# Which way should we move the ball?

In a model material, polarization arrows of equal length point straight out from a defect. Every arrow is then turned by one angle about an axis $n$. Adding up the bound charge inside an imaginary ball gives one reading, $Q$, which fits two explanations, A and B. Noor and Mateo want a second calculation on the same arrows to decide between them.

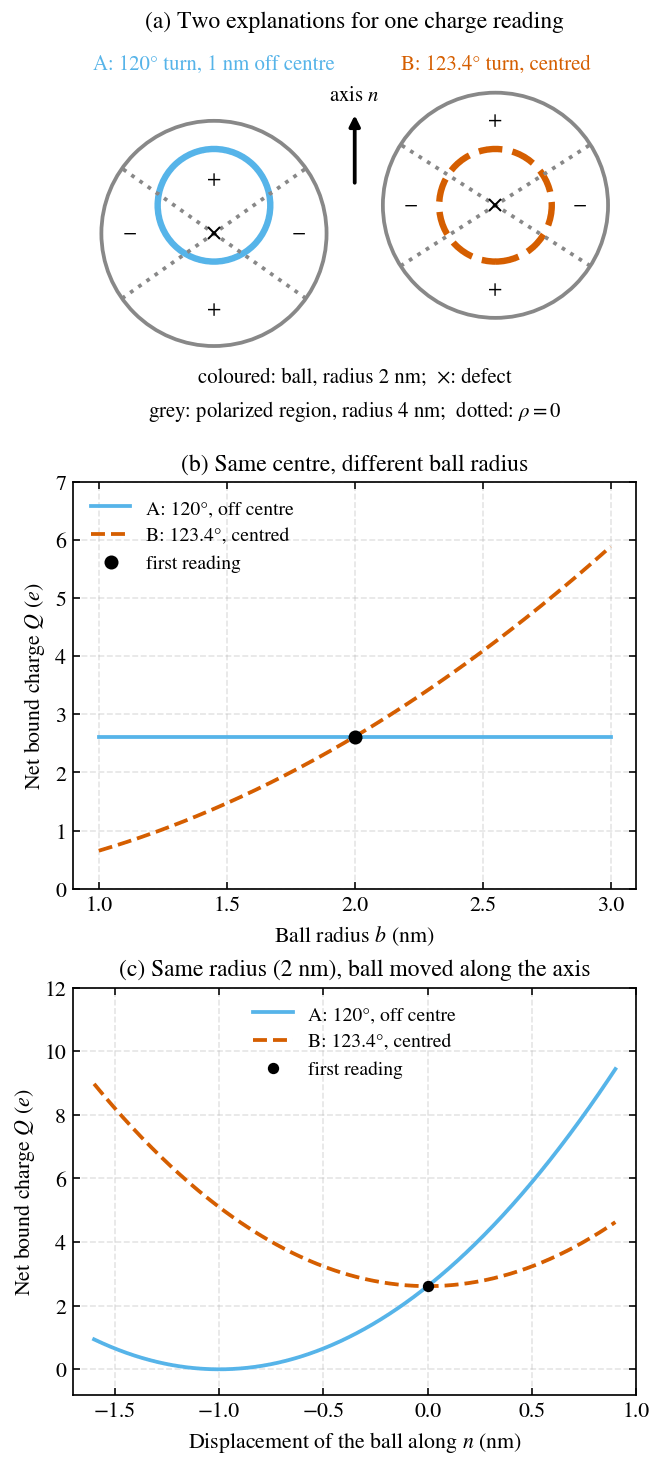

**Noor:** Moving the ball won't settle it. In (c), both curves climb away from the black dot.

**Mateo:** To the right, yes. Follow them to the left.

**Noor:** Blue falls while orange rises. So we shift the ball against $n$ and see whether $Q$ drops or grows.

**Mateo:** Let's go a whole nanometre. From $2.6\,e$ at the dot, blue drops to zero and orange grows to about $5.1\,e$. Either change is about $2.5\,e$, so an error of $1\,e$ in the new reading couldn't turn a rise into a drop.

**Noor:** And blue touches bottom there, because the ball is then centred on the defect.

**Mateo:** But A assumes the defect lies below the ball's centre. Put it equally far above, and the blue curve is mirrored about the dot's position: it would rise to the left too.

**Noor:** Then we also enlarge the ball without moving it. In (b), only one explanation lets $Q$ change, and the side doesn't matter.